\section*{Bit bias and the optimum first segment in selective-precharge CAM search}

A content-addressable memory (CAM) compares a search key of $n$ bits with all its stored words at once, and each word reports the outcome on its own match line. With selective precharge the match line is cut in two. A first segment of $k$ bits is charged and tested in every search, and the second segment, of $n-k$ bits, is charged in those words that pass the first test. For random binary data the mean energy per word is proportional to $k+(n-k)2^{-k}$, which is least when $2^k=1+(n-k)\ln 2$.

This page examines one assumption behind that result: that each bit is 0 or 1 with equal probability. We locate the step that uses it, derive the first correction when it is dropped, and evaluate the correction for a model translation look-aside buffer (TLB) whose stored words are address tags of $n=64$ bits.

\subsection*{Premises}

\begin{enumerate}
\item Each cell adds the same capacitance $c$ to its match-line segment. During the test, a cell whose stored bit differs from the key bit discharges that segment.
\item Both segments start each search at ground and are charged to the supply voltage $V$ while no discharge path conducts. The supply then delivers a charge $cV$ and an energy $e_0=cV^2$ per charged cell. We count this energy; any further energy that is independent of $k$ adds a constant and leaves the best $k$ unchanged.
\item The first segment is charged in every search. A word \emph{survives} if all $k$ bits of its first segment agree with the key. The second segment is charged in a surviving word and stays at ground otherwise.
\item Bits at different positions are independent. The stored words are independent of one another and of the key.
\item Every bit, stored or searched for, is \emph{fair}: it is 0 or 1 with probability $1/2$.
\end{enumerate}

Premise 5 is the assumption under study.

\subsection*{Where the assumption enters}

A word costs $ke_0$ if it fails the first test and $ne_0$ if it survives. With $S(k)$ the probability of survival, the mean energy per word in units of $e_0$ is
\begin{equation}\label{eq:mean}
f=k\,[1-S(k)]+n\,S(k)=k+(n-k)\,S(k).
\end{equation}
This follows from premises 1 to 3 and uses no property of the data. An undivided match line has $f=n$.

Let $p$ be the probability that a stored bit agrees with the key bit. For now we take it to be the same at every position, with $0<p<1$. By premise 4 the $k$ agreements are independent, so
\begin{equation}\label{eq:surv}
S(k)=p^k=e^{-\lambda k},\qquad \lambda=\ln(1/p)>0.
\end{equation}
Treating $k$ as a real variable in $0\le k\le n$, we find
\begin{equation}\label{eq:derivs}
\begin{aligned}
\partial_k f&=1-e^{-\lambda k}\,[1+(n-k)\lambda],\\
\partial_k^2 f&=\lambda e^{-\lambda k}\,[2+(n-k)\lambda].
\end{aligned}
\end{equation}
The second derivative is positive throughout the interval. The first derivative rises from $-n\lambda$ at $k=0$ to $1-e^{-\lambda n}>0$ at $k=n$. There is therefore a single minimum, whose position $k_*$ and value $f_*$ obey
\begin{equation}\label{eq:opt}
e^{\lambda k_*}=1+(n-k_*)\lambda,\qquad
f_*=k_*+\frac{n-k_*}{1+(n-k_*)\lambda}.
\end{equation}

A segment contains a whole number of cells, so we also need the cost of adding one cell to it:
\begin{equation}\label{eq:step}
D(k)=f(k+1)-f(k)=1-p^k\,[1+(n-k-1)(1-p)].
\end{equation}
Since $f$ is convex, $D(k)$ increases with $k$. The best integer length is the smallest $k$ for which $D(k)\ge0$.

Premise 5 has not been used so far. It enters in one step, the evaluation of $p$. Two independent fair bits are both 1 with probability $1/4$ and both 0 with probability $1/4$, so $p=1/2$ and $\lambda=\ln2$. Writing $k_0$ and $f_0$ for the optimum in this case, we recover
\begin{equation}\label{eq:fair}
2^{k_0}=1+(n-k_0)\ln2,\qquad f_0=k_0+(n-k_0)\,2^{-k_0}.
\end{equation}
The base 2 stands for $1/p$ and the factor $\ln2$ for $\ln(1/p)$, so both change when $p$ does.

For $n=64$, Eq.~\eqref{eq:fair} gives $k_0=5.38$ and $f_0=6.79$. Equation~\eqref{eq:step} gives $D(4)=-0.906$ and $D(5)=0.0625$, so the best integer length is 5. Its energy is $f(5)=6.84$, which is 10.7\% of that of the undivided line.

\subsection*{Dropping the assumption}

We keep premises 1 to 4 and let a stored bit be 1 with probability $(1+b)/2$ and a key bit be 1 with probability $(1+b')/2$. The \emph{biases} $b$ and $b'$ lie between $-1$ and $1$ and vanish for fair bits. Adding the probabilities that both bits are 1 and that both are 0 gives
\begin{equation}\label{eq:p}
p=\frac{(1+b)(1+b')}{4}+\frac{(1-b)(1-b')}{4}=\frac{1+\delta}{2},
\qquad \delta=bb'.
\end{equation}
The two biases act through their product $\delta$, and this has three consequences.

First, if either the tags or the keys are fair, then $\delta=0$ and Eq.~\eqref{eq:fair} holds whatever the bias of the other. Premise 5 is thus stronger than the result requires. Second, if tags and keys have the same statistics, then $\delta=b^2$. The effect is of second order in the bias, and an excess of zeros raises the survival probability as much as an equal excess of ones. Third, inverting a bit position in both tags and keys changes the signs of $b$ and $b'$ together, so it leaves the match-line energy unchanged.

With Eq.~\eqref{eq:p} the mean energy becomes
\begin{equation}\label{eq:fdelta}
\begin{aligned}
f(k,\delta)&=k+(n-k)\,2^{-k}(1+\delta)^k\\
&=k+(n-k)\,2^{-k}\left[1+k\delta+\tfrac12k(k-1)\delta^2+O(\delta^3)\right].
\end{aligned}
\end{equation}
Each tested bit multiplies the number of survivors by $1+\delta$ relative to fair data. The first-order relative change in that number is therefore $k\delta$.

\subsection*{First correction to the segment length}

We expand about the fair optimum $(k,\delta)=(k_0,0)$ and abbreviate
\begin{equation}\label{eq:abbr}
L=\ln2,\qquad M=n-k_0,\qquad Q=2^{k_0}=1+ML,
\end{equation}
where the last equality is Eq.~\eqref{eq:fair}. Here $M$ is the length of the second segment, and one word in $Q$ survives on average. At the expansion point $\partial_k f=0$. The other derivatives follow from Eqs.~\eqref{eq:derivs} and \eqref{eq:fdelta}:
\begin{equation}\label{eq:partials}
\begin{aligned}
\partial_\delta f&=\frac{k_0M}{Q}, &
\partial_\delta^2 f&=\frac{k_0(k_0-1)M}{Q},\\
\partial_k^2 f&=\frac{L(Q+1)}{Q}, &
\partial_k\partial_\delta f&=-\frac{k_0Q-M}{Q}.
\end{aligned}
\end{equation}
The mixed derivative is the $k$-derivative of $k(n-k)2^{-k}$. That equals $(M-k_0-k_0ML)/Q$ at $k_0$, and $1+ML=Q$ brings it to the form shown.

Because $\partial_k^2 f>0$, the implicit function theorem makes $k_*$ a smooth function of $\delta$ near zero. We write $k_*=k_0+k_1\delta+O(\delta^2)$ and require $\partial_k f$ to remain zero. At first order this means $k_1\,\partial_k^2f+\partial_k\partial_\delta f=0$, so that
\begin{equation}\label{eq:shift}
k_*=k_0+k_1\delta+O(\delta^2),\qquad
k_1=\frac{k_0Q-M}{L\,(Q+1)}.
\end{equation}

To find the sign of $k_1$, put $x=Lk_0$, so that $Q=e^x$ and $M=(e^x-1)/L$. Then
\begin{equation}\label{eq:sign}
L\,(k_0Q-M)=xe^x-e^x+1=\int_0^x t\,e^t\,dt>0.
\end{equation}
Hence $k_1$ is positive for every word length. When $\delta>0$, each tested bit rejects a smaller fraction of the words, and the optimum first segment is longer.

\subsection*{First correction to the energy}

We insert $k_*(\delta)$ into the Taylor series of $f(k,\delta)$. Since $\partial_k f=0$ at the expansion point, the shift of $k_*$ contributes nothing at first order, and its $\delta^2$ part contributes nothing at second order. The coefficient of $\delta^2$ is
$\tfrac12\partial_\delta^2f+k_1\,\partial_k\partial_\delta f+\tfrac12k_1^2\,\partial_k^2f$.
Using $\partial_k\partial_\delta f=-k_1\,\partial_k^2f$, we obtain
\begin{equation}\label{eq:energy}
f_*=f_0+f_1\delta+f_2\delta^2+O(\delta^3),
\end{equation}
with
\begin{equation}\label{eq:coeffs}
f_1=\frac{k_0M}{Q},\qquad
f_2=\frac{k_0(k_0-1)M-L(Q+1)\,k_1^2}{2Q}.
\end{equation}
The terms $k_1\delta$ and $f_1\delta$ are the first corrections to Eq.~\eqref{eq:fair}, and $f_2\delta^2$ is the leading term that the first-order energy leaves out.

A design that stays at $k_0$ has the same first-order rise $f_1\delta$, while its second-order coefficient is $\tfrac12\partial_\delta^2f$. Its excess over the readjusted design is
\begin{equation}\label{eq:penalty}
f(k_0,\delta)-f_*=\frac{L(Q+1)}{2Q}\,k_1^2\,\delta^2+O(\delta^3).
\end{equation}
Readjusting a continuous $k$ therefore recovers energy at order $\delta^2$ and cannot remove the rise at order $\delta$. For $b'=b$ these orders are $b^4$ and $b^2$.

Both relative corrections have a bound that is independent of word length. From $f_0>k_0$ and $M/Q=(Q-1)/(LQ)<1/L$, and from $k_0Q-M<k_0(Q+1)$, we get
\begin{equation}\label{eq:bound}
\frac{f_1}{f_0}<\frac{1}{\ln2},\qquad \frac{k_1}{k_0}<\frac{1}{\ln2}.
\end{equation}
At first order, a positive $\delta$ raises neither the optimum length nor the minimum energy by a fraction larger than $\delta/\ln2$.

\subsection*{Size of the correction for a 64-bit tag}

For $n=64$ we have $M=58.6$ and $Q=41.6$, and the expansions read
\begin{equation}\label{eq:numbers}
\begin{aligned}
k_*&=5.38+5.60\,\delta+O(\delta^2),\\
f_*&=6.79+7.57\,\delta+5.48\,\delta^2+O(\delta^3).
\end{aligned}
\end{equation}
The relative coefficients are $k_1/k_0=1.04$ and $f_1/f_0=1.12$, both below the bound $1/\ln2=1.44$.

For the model TLB we take tags and keys with a common, assumed bias $b=b'=0.4$. Each bit is then 1 with probability 0.70, which gives $\delta=0.16$ and $p=0.58$. The figures that follow belong to this model.

At first order the optimum segment lengthens by 0.895 bits, and the minimum energy rises by $1.21\,e_0$ per word, or 17.9\% of its fair-data value. The second-order term in the energy is 11.6\% of the first-order term. Solving Eq.~\eqref{eq:opt} numerically, with $\lambda=\ln[2/(1+\delta)]$, gives $k_*=6.38$ and $f_*=8.16$. The first correction thus accounts for 89.1\% of the full shift and 88.1\% of the full energy rise.

The table repeats the comparison for three further assumed biases. Columns marked ``full'' come from Eq.~\eqref{eq:opt}, and the last column comes from Eq.~\eqref{eq:step}.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$b$ & $\delta$ & $k_1\delta$ & full $k_*-k_0$ & $f_1\delta$ & full $f_*-f_0$ & best integer $k$\\
\hline
0.1 & 0.01 & 0.056 & 0.056 & 0.076 & 0.076 & 5\\
0.2 & 0.04 & 0.224 & 0.230 & 0.303 & 0.312 & 6\\
0.4 & 0.16 & 0.895 & 1.005 & 1.212 & 1.376 & 6\\
0.6 & 0.36 & 2.014 & 2.701 & 2.727 & 3.771 & 8\\
\hline
\end{tabular}
\end{center}

In every row the first-order values lie below the full ones. In the last row the first-order term gives 72.3\% of the energy rise, and adding $f_2\delta^2$ brings this to 91.1\%.

The plot below compares the full minimum energy $f_*$ with its first- and second-order expansions as the common bias $b$ grows, for $n=64$, $\delta=b^2$ and continuous $k$, and includes a design whose length stays at $k_0$. All four curves leave $f_0$ together as $f_1b^2$ and separate only at larger bias, where both expansions fall below the full result. At $b=0.6$ the design held at $k_0$ has $f=12.7$, against $f_*=10.6$ after readjustment.

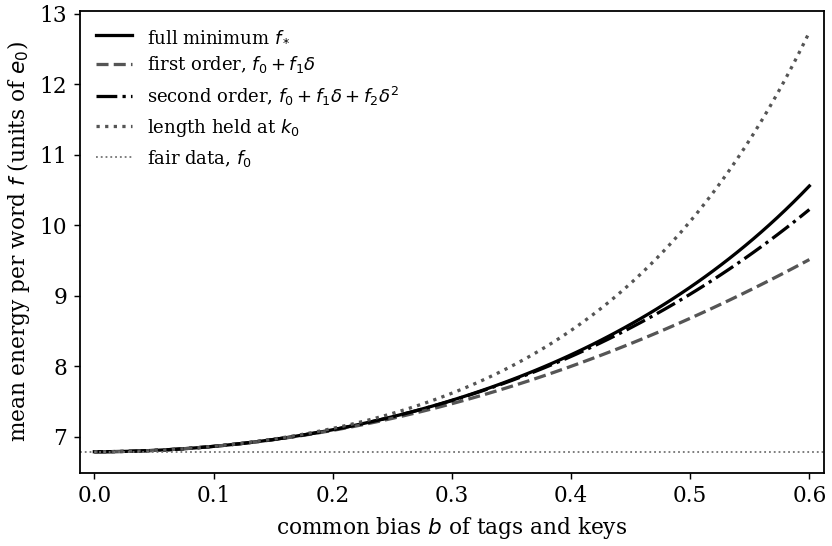

\subsection*{When the integer optimum moves}

The best integer length changes from $k$ to $k+1$ where $D(k)$ passes through zero. Differentiating Eq.~\eqref{eq:step} gives
\begin{equation}\label{eq:mono}
\partial_pD=-p^{k-1}\,[k(n-k)-(k+1)(n-k-1)\,p],
\end{equation}
which is negative for $p<k/(k+1)$ and $1\le k\le n-1$. For the lengths $k\ge4$ that concern us, $D(k)$ therefore falls steadily as $p$ rises from $1/2$ to $4/5$, and the best length cannot decrease over that range. In terms of $\delta$,
\begin{equation}\label{eq:stepdelta}
D(k)=1-2^{-(k+1)}(1+\delta)^k\,[(n-k+1)-(n-k-1)\delta].
\end{equation}
Keeping the terms up to first order in $\delta$ and setting $D(k)=0$ gives the switching point
\begin{equation}\label{eq:switch}
\delta_{k\to k+1}\approx\frac{2^{k+1}-(n-k+1)}{k(n-k+1)-(n-k-1)}.
\end{equation}

For $n=64$ and $k=5$ this estimate is 0.0165, and the root of Eq.~\eqref{eq:stepdelta} is 0.0162. The root corresponds to $b=0.127$, or to bits that are 1 with probability 56.4\%. The next switch, from 6 to 7, occurs at $\delta=0.173$, or $b=0.416$.

The model bias $b=0.4$ lies between these two switching points, so its best first segment has 6 bits. The energies are $f(5)=8.87$ and $f(6)=8.21$. Keeping the 5-bit segment chosen for fair data costs 8.10\% more match-line energy than using 6 bits, and the 6-bit design in turn costs 19.9\% more than the fair-data minimum.

\subsection*{Bias that differs between positions}

Now let position $i$ have its own product $\delta_i=b_ib_i'$, and number the positions so that the first segment comes first. Premise 4 still allows the probabilities of agreement to be multiplied:
\begin{equation}\label{eq:positions}
S(k)=2^{-k}\prod_{i=1}^{k}(1+\delta_i)
=2^{-k}\Big[1+\sum_{i=1}^{k}\delta_i+\dots\Big],
\end{equation}
where the dots stand for products of two or more $\delta_i$. At fixed $k$, the first-order energy correction is that of Eq.~\eqref{eq:fdelta} with $\delta$ replaced by its mean over the first segment. The biases of the second segment do not appear.

Exchanging a position in the first segment for one with smaller $\delta_i$ cannot increase the product. The best first segment of a given length therefore consists of the positions with the smallest $\delta_i$. If tags and keys have the same statistics, every $\delta_i\ge0$, so $S(k)\ge2^{-k}$ and no choice of positions does better than fair data. Five fair positions in the first segment are enough to reach the fair-data minimum $f=6.84$, however biased the remaining positions are.

As a limiting case, assume that all tags and keys lie in one region of the address space and share their $m=16$ leading bits, the other bits being fair. The shared positions have $\delta_i=1$. If they are tested first, every word survives for $k\le m$ and $f=n$, so a 5-bit first segment saves nothing. For $k=m+j$ with $j\ge0$,
\begin{equation}\label{eq:constant}
f=m+\left[\,j+(n-m-j)\,2^{-j}\right].
\end{equation}
The bracket is the fair-data energy of a word of $n-m$ bits, and Eq.~\eqref{eq:step} applied to that word gives $j=5$. The best first segment in this order has 21 bits and $f=22.3$. That is 3.26 times the energy obtained from the same data with five fair positions tested first.

\subsection*{Energy per search of the model TLB}

A search is a hit when the key is one of the stored tags. To include hits we return to a common bias $b$ at all positions and widen premise 4. The buffer holds $N$ independent tags. With probability $h$ the key is a copy of one of them, chosen uniformly, and otherwise it is drawn independently with the same bias.

A given tag is then the source of the key with probability $\epsilon=h/N$, and in that event it survives. In every other event the key is independent of that tag and has bias $b$, so Eqs.~\eqref{eq:surv} and \eqref{eq:p} apply. The survival probability is $\epsilon+(1-\epsilon)p^k$. Inserting it in Eq.~\eqref{eq:mean} and summing over the words gives the mean match-line energy per search,
\begin{equation}\label{eq:array}
E=Ne_0\,\big[\,\epsilon n+(1-\epsilon)\,f(k,\delta)\,\big].
\end{equation}
For $\epsilon<1$, hits add a constant to $f$ and multiply it by a positive factor, both independent of $k$ and $\delta$. The optimum $k_*$, the shift $k_1\delta$ and the integer switching points are therefore unchanged. The first correction to the minimum energy of the array is $Ne_0(1-\epsilon)f_1\delta$.

We assume $N=128$ entries, $h=0.99$, $c=0.2$~fF and $V=0.7$~V. Then $e_0=0.0980$~fJ, and undivided match lines would draw 803~fJ per search. With fair bits and a 5-bit first segment, Eq.~\eqref{eq:array} gives 91.4~fJ. At the assumed bias $b=0.4$, the first-order correction to the continuous minimum is 15.1~fJ. Evaluated at integer lengths without expansion, the biased model draws 117~fJ per search if the first segment stays at 5 bits, and 108~fJ at its best length of 6 bits, which is 17.0~fJ above the fair-data value.